\section{The one-dimensional premise behind the average sign}

\subsection{Where the premise enters}

Consider $N$ identical particles without mutual interaction, all in one spin state, in a harmonic trap with axial angular frequency $\omega$ and two equal transverse frequencies $\omega_\perp$. Write $\beta=1/(k_BT)$, and let $R$ denote all particle coordinates. The bosonic ($\zeta=+1$) and fermionic ($\zeta=-1$) canonical partition functions are
\begin{equation}
Z_\zeta=\frac{1}{N!}\sum_P \zeta^{P}\int dR\,\langle PR|e^{-\beta H}|R\rangle ,
\label{eq:perm}
\end{equation}
where $\zeta^P$ equals $1$ for bosons and the parity of the permutation $P$ for fermions. By the Feynman--Kac formula the kernel $\langle PR|e^{-\beta H}|R\rangle$ is positive. If pairs $(R,P)$ are sampled with this kernel as weight, the mean of the parity $s=\pm1$ is therefore
\begin{equation}
\langle s\rangle=\frac{Z_F}{Z_B}=e^{-\beta N(f_F-f_B)},\qquad f=-\frac{k_BT}{N}\ln Z .
\label{eq:sign}
\end{equation}
Since $s^2=1$, the variance of $s$ is $1-\langle s\rangle^2$. A relative standard error $\delta$ then requires
\begin{equation}
M=\frac{1-\langle s\rangle^2}{\delta^2\langle s\rangle^2}
=\frac{e^{2\beta N(f_F-f_B)}-1}{\delta^2}
\label{eq:samples}
\end{equation}
independent samples. Nothing so far depends on the dimension of the trap.

The dimension enters when $Z_F$ and $Z_B$ are evaluated. Suppose that every particle occupies the transverse ground state. Its energy $\hbar\omega_\perp$ per particle cancels in $Z_F/Z_B$ and is dropped. The remaining levels are $\hbar\omega(n+\tfrac12)$ with $n=0,1,2,\dots$. Let $q=e^{-\beta\hbar\omega}$.

A bosonic state is a list $m_1\le m_2\le\dots\le m_N$ of level indices. A fermionic state is a list $n_1<n_2<\dots<n_N$. The map $n_j=m_j+j-1$ pairs the two sets one to one and raises the energy by $\hbar\omega\sum_j(j-1)=\hbar\omega N(N-1)/2$. Summing the bosonic states over the non-negative steps between successive $m_j$ gives
\begin{equation}
Z^{(0)}_{B,N}=q^{N/2}\prod_{k=1}^{N}\frac{1}{1-q^k},\qquad
Z^{(0)}_{F,N}=q^{N(N-1)/2}\,Z^{(0)}_{B,N},
\label{eq:oned}
\end{equation}
and hence
\begin{equation}
\langle s\rangle_0=q^{N(N-1)/2}=e^{-\beta\hbar\omega N(N-1)/2}.
\label{eq:s0}
\end{equation}
The pairing needs a single ladder of non-degenerate levels. Transverse excitation supplies further ladders, and two fermions may then share the same axial index $n$.

\subsection{First correction from transverse excitation}

Now admit all transverse states. The transverse level $m$ lies $m\hbar\omega_\perp$ above the ground state and has degeneracy $m+1$. With $y=e^{-\beta\hbar\omega_\perp}$, let $G_\zeta(u)=\sum_N u^N Z^{(0)}_{\zeta,N}$ be the generating function of one axial ladder. Ladders of independent particles multiply, so
\begin{equation}
\sum_N u^N Z_{\zeta,N}=\prod_{m=0}^{\infty}\left[G_\zeta(u y^m)\right]^{m+1}.
\label{eq:gen}
\end{equation}
The factor $m=1$ is $1+2uyZ^{(0)}_1+O(y^2)$, and the factors with $m\ge2$ differ from $1$ by $O(y^2)$. The coefficient of $u^N$ is
\begin{equation}
Z_{\zeta,N}=Z^{(0)}_{\zeta,N}+2y\,Z^{(0)}_1Z^{(0)}_{\zeta,N-1}+O(y^2).
\label{eq:first}
\end{equation}
The second term describes one particle in either of the two lowest excited transverse states, with the other $N-1$ left on the original ladder. From Eq.~(\ref{eq:oned}),
\begin{equation}
\frac{Z^{(0)}_1Z^{(0)}_{B,N-1}}{Z^{(0)}_{B,N}}=\frac{1-q^N}{1-q},\qquad
\frac{Z^{(0)}_1Z^{(0)}_{F,N-1}}{Z^{(0)}_{F,N}}=q^{-(N-1)}\,\frac{1-q^N}{1-q}.
\label{eq:ratios}
\end{equation}
Dividing the two expansions gives
\begin{equation}
\langle s\rangle=\langle s\rangle_0\left[1+C+O(y^2)\right],\qquad
C=2y\,\frac{1-q^N}{1-q}\left(q^{-(N-1)}-1\right).
\label{eq:C}
\end{equation}
For $N\ge2$ the correction is positive: transverse excitation weakens the cancellation of signs.

The case $N=2$ gives a direct check. Equation~(\ref{eq:perm}) contains the identity and one exchange, so $\langle s\rangle=(1-r)/(1+r)$, where $r$ is the exchange trace divided by the identity trace:
\begin{equation}
r=\frac{1-q}{1+q}\left(\frac{1-y}{1+y}\right)^2 .
\end{equation}
At $y=0$ this yields $\langle s\rangle=q$. Its first derivative with respect to $y$ at $y=0$ is $2(1-q^2)$, which equals $qC/y$ from Eq.~(\ref{eq:C}).

At low temperature $q\to0$, and for $N\ge2$
\begin{equation}
C\simeq 2\exp\left\{-\beta\left[\hbar\omega_\perp-(N-1)\hbar\omega\right]\right\}.
\label{eq:lowT}
\end{equation}
The bracket is the cost of moving the highest atom of the one-dimensional fermionic ground state to the bottom of an excited transverse ladder. The correction vanishes as $T\to0$ if $(N-1)\omega<\omega_\perp$. If $(N-1)\omega>\omega_\perp$, the move lowers the energy, so the one-dimensional filling is no longer the ground state and Eq.~(\ref{eq:s0}) has the wrong exponent at low temperature. The condition $\hbar\omega_\perp\gg k_BT$ is thus insufficient for fermions; the axial filling energy must also be counted.

\subsection{Size for potassium-40 in an optical trap}

A neutral $^{40}$K atom contains 19 electrons, 19 protons and 21 neutrons, an odd number of spin-$\tfrac12$ constituents, and is a fermion. Take a model optical trap that is harmonic in all directions, with an assumed number of 6 atoms in one spin state and no interaction between them. The assumed frequencies are $\omega/2\pi=$ 1000 Hz and $\omega_\perp/2\pi=$ 12000 Hz, and the assumed temperature is 1.0 × 10⁻⁷ K. At fixed frequencies the atomic mass drops out of the level energies and of $\langle s\rangle$.

These values give $\beta\hbar\omega=$ 0.480 and $y=$ 0.00315. The one-dimensional formula gives $\langle s\rangle_0=$ 7.47 × 10⁻⁴. Equation~(\ref{eq:C}) gives $C=$ 0.156, a relative increase of 15.6 \%, and to first order $\langle s\rangle=$ 8.64 × 10⁻⁴. The correction exceeds $y$ itself because of the factor $2(1-q^N)(q^{-(N-1)}-1)/(1-q)$, here equal to 49.6.

The truncation can be tested with all transverse levels retained. Let $z_k$ be the one-particle partition function at inverse temperature $k\beta$, without the transverse zero-point energy:
\begin{equation}
z_k=\frac{q^{k/2}}{(1-q^k)(1-y^k)^2}.
\end{equation}
The logarithm of the generating function in Eq.~(\ref{eq:gen}) is $\sum_k\zeta^{k-1}u^kz_k/k$. Differentiating with respect to $u$ and comparing coefficients gives
\begin{equation}
Z_{\zeta,N}=\frac1N\sum_{k=1}^{N}\zeta^{k-1}z_k\,Z_{\zeta,N-k},\qquad Z_{\zeta,0}=1 .
\label{eq:rec}
\end{equation}
For the model trap this recursion yields $\langle s\rangle=$ 8.69 × 10⁻⁴, a relative increase of 16.3 \% over the one-dimensional value. The first-order result agrees with it to within one per cent of $\langle s\rangle$.

The plot below shows the relative increase of the average sign over $\langle s\rangle_0$ against the transverse frequency, from the full recursion and to first order, with $N=$ 6, $\omega/2\pi=$ 1000 Hz and $T=$ 1.0 × 10⁻⁷ K held fixed. The increase falls steeply as the transverse confinement tightens, and the two curves merge. Towards the marked frequency, where $\omega_\perp=(N-1)\omega$, the increase exceeds the one-dimensional value itself and the first-order result falls well below the full one.

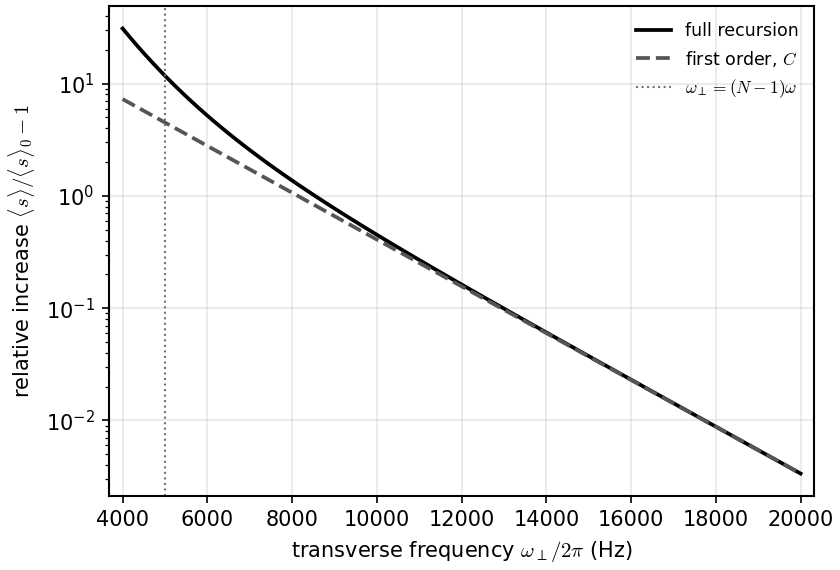

The effect on sampling follows from Eq.~(\ref{eq:samples}). For an assumed target $\delta=$ 0.1, the one-dimensional formula calls for 1.79 × 10⁸ independent samples, while the full recursion calls for 1.32 × 10⁸. The ratio of the second count to the first is 0.740. In the exponent $-\ln\langle s\rangle$, the first-order reduction $C$ amounts to 2.17 \% of the one-dimensional value $\beta\hbar\omega N(N-1)/2=$ 7.20. A small fractional change of the exponent therefore appears as a larger fractional change of the average sign.